# Collective relaxation of a phase-change glass: closed solution and inversion

## Statement

Let a dimensionless variable $S$ describe the glass, with $S=0$ for the fully relaxed state. Relaxation crosses the barrier $E_s(1-S)$ with a constant rate prefactor $w$:

$$\frac{dS}{dt}=-w\exp\left[-\frac{E_s(1-S)}{kT}\right],\qquad S(0)=S_0\in(0,1].$$

Here $k$ is Boltzmann's constant, $w$ and $E_s$ are positive, and $t$ counts from the end of the melt-quench. At constant temperature $T$,

$$S(t)=-\frac{kT}{E_s}\ln\frac{t+\tau_0}{\tau_1},\qquad \tau_1=\frac{kT}{wE_s}e^{E_s/kT},\qquad \tau_0=\tau_1e^{-S_0E_s/kT}.\tag{1}$$

This holds until $S$ reaches zero at $t=\tau_1-\tau_0$.

Assume a resistance $R\propto\exp(E_a/kT)$ with a constant prefactor and $E_a=E_a(0)+\gamma(S_0-S)$. Then

$$R(t)=R_0\left(1+\frac{t}{\tau_0}\right)^{\nu},\qquad \nu=\frac{\gamma}{E_s}.\tag{2}$$

## Inverse problem

These readings, made for the exercise, represent a model Ge₂Sb₂Te₅ mushroom cell at 300 K. Each resistance has an independent relative standard error $\sigma$ of 1 %; times and temperature are taken as error-free.

| $i$ | $t_i$ | $R_i$ (MΩ) |
|---|---|---|
| 1 | 1 µs | 1.21 |
| 2 | 10 ms | 2.38 |
| 3 | 10000 s | 10.9 |

By (2), readings at one temperature fix $w$, $E_s$, $S_0$ and $\gamma$ only through $\nu$ and $\tau_0$. We therefore assume $\gamma$ = 0.25 eV and $w$ = 10¹³ s⁻¹. The inferred parameters of the model are $R_0$ = 1.20 MΩ and:

| Parameter | Value | Standard error (first order) | Depends on assumed |
|---|---|---|---|
| $\nu$ | 0.110 | 0.001 | neither |
| $\tau_0$ (µs) | 21 | 4 | neither |
| $E_s$ (eV) | 2.27 | 0.02 | $\gamma$ |
| $S_0$ | 0.731 | 0.004 | $\gamma$, $w$ |

At the last reading $S$ = 0.50, so all three lie within the range of (1).

Inserting the inferred $R_0$, $\nu$ and $\tau_0$ into (2) gives the curve $R(t)$ through the three readings at 300 K, plotted on logarithmic axes. The resistance stays near $R_0$ = 1.20 MΩ at first and, beyond $\tau_0$ = 21 µs, approaches the power law $R_0(t/\tau_0)^{\nu}$, a straight line of slope $\nu$ = 0.110. The first reading lies on the plateau and the other two on the power law, so $\tau_0$ is essentially the time at which the line through the last two readings meets the level of the first.

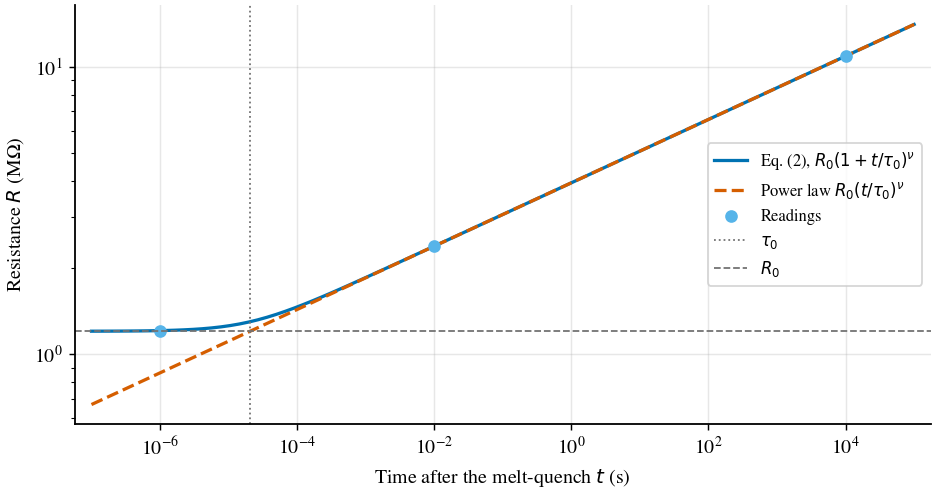

## Proof of the solution

Put $u=e^{-E_sS/kT}$. The rate equation becomes

$$\frac{du}{dt}=\frac{wE_s}{kT}e^{-E_s/kT}=\frac1{\tau_1}.$$

With $u(0)=\tau_0/\tau_1$, this gives $u=(t+\tau_0)/\tau_1$, which is (1). Hence $S_0-S=(kT/E_s)\ln(1+t/\tau_0)$, and (2) follows.

## Inversion

Write $y_i=\ln(R_i/1\,\Omega)$, $L_i=\ln(1+t_i/\tau_0)$, $A=L_2-L_1$ and $B=L_3-L_2$. Differences eliminate $R_0$:

$$y_2-y_1=\nu A,\qquad y_3-y_2=\nu B.\tag{3}$$

Thus $\tau_0$ solves $A/B=(y_2-y_1)/(y_3-y_2)$ = 0.445.

The root is unique. Define $p_i=-\partial L_i/\partial\ln\tau_0=1-e^{-L_i}$, $P=p_2-p_1$, $Q=p_3-p_2$ and $D=BP-AQ$. Since $1-e^{-L}$ is strictly concave, its chord slopes obey $P/A>Q/B$. So $D>0$, and $d\ln(A/B)/d\ln\tau_0=-D/(AB)$ is negative.

Next, (3) gives $\nu$, (2) gives $R_0$ and $E_s=\gamma/\nu$, and the definitions in (1) give

$$S_0=1-\frac{kT}{E_s}\ln\frac{wE_s\tau_0}{kT}.\tag{4}$$

## Propagation of errors

Varying (3) yields

$$\delta y_2-\delta y_1=A\,\delta\nu-\nu P\,\delta\ln\tau_0,\qquad \delta y_3-\delta y_2=B\,\delta\nu-\nu Q\,\delta\ln\tau_0,$$

with the solution

$$\delta\nu=\frac{Q\,\delta y_1-(P+Q)\,\delta y_2+P\,\delta y_3}{D},\qquad \delta\ln\tau_0=\frac{B\,\delta y_1-(A+B)\,\delta y_2+A\,\delta y_3}{\nu D}.$$

At fixed $\gamma$ and $w$, $\delta E_s/E_s=-\delta\nu/\nu$, and (4) gives

$$\delta S_0=-\frac{kT}{E_s}\,\delta\ln\tau_0+\left(\frac{kT}{E_s}-1+S_0\right)\frac{\delta\nu}{\nu}.$$

After substitution each variation has the form $\sum_i c_i\,\delta y_i$. The $\delta y_i$ are independent with standard deviation $\sigma$, so the tabulated errors are $\sigma\left(\sum_i c_i^2\right)^{1/2}$.

The relative error of $\tau_0$, 17 %, is more than ten times that of $\nu$, 0.93 %. By (4), a tenfold larger $w$ lowers $S_0$ by $(kT/E_s)\ln 10$ = 0.026, which exceeds its standard error while leaving $R(t)$ unchanged.